# How many beads before the simple law holds?

A quantum particle at temperature $T$ can be simulated as a ring of $P$ classical beads joined by springs. For a harmonic oscillator, too few beads make the mean square position $\langle x^2\rangle$ too small. The figure shows this shortfall for a model oscillator with $\hbar\omega = 0.087$ eV, from exact formulas at three temperatures. Each dashed line is the large-$P$ law for one temperature,

$$\text{shortfall} \approx \frac{C(T)}{P^2}.$$

The diamonds come from numerical calculations in which a quartic term was added to the potential.

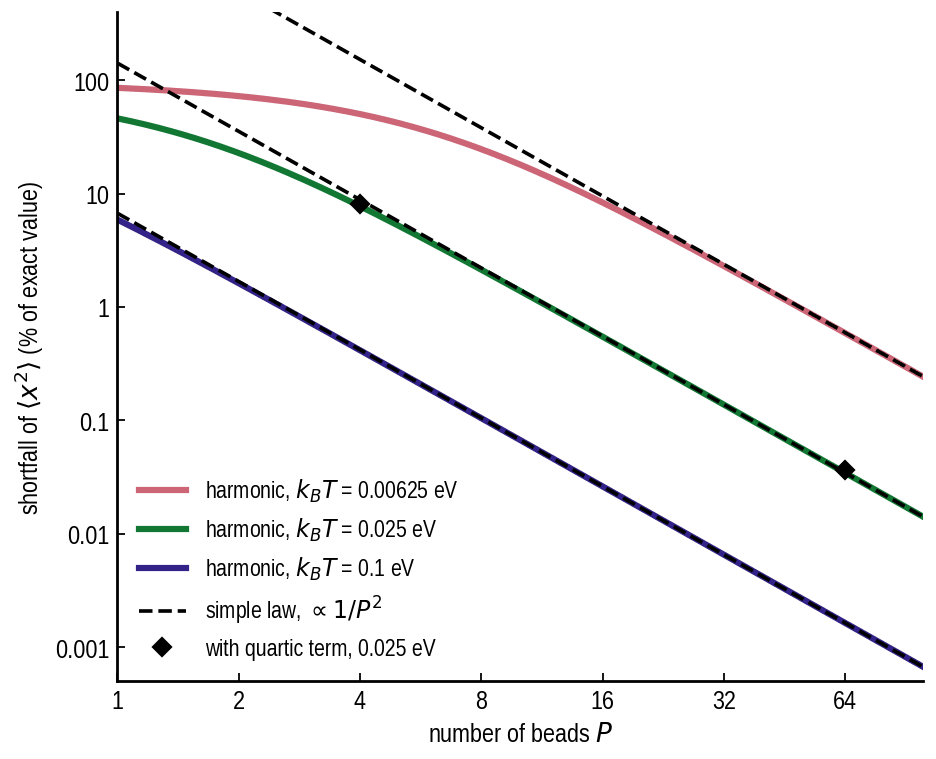

## Exercise

**(a)** At $P=1$, estimate by what percentage the law overestimates the dark blue curve. Take this as your tolerance. At what $P$ do the green and salmon curves reach the same tolerance?

**(b)** Combine your three results into one condition on $P$ and $k_BT$, and compare it with $\hbar\omega$. What happens at a quarter of the required $P$?

**(c)** At $k_BT = 0.025$ eV you want a shortfall of 0.1%. Estimate the number of beads by scaling a single reading with $1/P^2$, first from $P=1$, then from $P=16$. Use the figure to judge both estimates.

**(d)** Read the centres of the two diamonds, and scale the right-hand reading to $P=4$ with $1/P^2$. Do the diamonds give any reason to change the condition when the quartic term is present?

## Solution

**(a)** At the left edge, the dark blue curve starts near 6% and its dashed line a little below 7%. The law is therefore too high by roughly 15%.

On a logarithmic axis, equal vertical distances mean equal ratios. So carry that small gap over to the other pairs of lines and look for the place where it fits. It fits near $P=4$ on the green curve and near $P=16$ on the salmon one.

**(b)** Each time $k_BT$ falls by a factor of four, the required $P$ rises by a factor of four. The product stays fixed:

$$1\times0.1 = 4\times0.025 = 16\times0.00625 = 0.1\ \text{eV}.$$

The law is thus good to about 15% or better when

$$P\,k_BT \gtrsim 0.1\ \text{eV},$$

which is slightly more than $\hbar\omega$. The reason is that each of the $P$ steps around the ring stands for a system at the higher temperature $PT$. The law is the first term of an expansion for small $\hbar\omega/(P\,k_BT)$, so this ratio controls how well it works.

At a quarter of the required $P$, look at green for $P=1$ and salmon for $P=4$. Both dashed lines lie about a factor of three above their curves. They also lie above 100%, which would require a negative $\langle x^2\rangle$.

There is a second way to recognise the range. Mark the three points found in (a) on the solid curves and compare their heights. All three lie in the same decade, close together, although the temperatures span a factor of 16. For this oscillator, the size of the shortfall itself therefore tells you whether the law can be used.

**(c)** From $P=1$, where the green curve reads about 46%:

$$P = 1\times\sqrt{\frac{46}{0.1}} \approx 21.4,\quad\text{so 22 beads.}$$

From $P=16$, where it reads about 0.55%:

$$P = 16\times\sqrt{\frac{0.55}{0.1}} \approx 37.5,\quad\text{so 38 beads.}$$

Now follow the green curve. At 22 beads it is still near 0.3%, three times the target; it reaches 0.1% close to the second estimate. The first estimate started at $P\,k_BT = 0.025$ eV, outside the range, where the curve is flatter than its dashed line. The second started at 0.4 eV, well inside. A $1/P^2$ extrapolation needs a starting point that already lies on the straight part.

**(d)** No. The right-hand diamond, deep inside the range, is centred near 0.037%. Scaled to $P=4$, at the edge of the range, it predicts

$$0.037\%\times\left(\frac{64}{4}\right)^2 \approx 9.5\%.$$

The left-hand diamond is centred near 8%, so the law is too high by just under 20%. Readings by eye are uncertain by several per cent, so this agrees with the roughly 15% found without the quartic term. For this quartic term at this temperature, the condition can be kept. A stronger quartic term or a lower temperature would need its own check.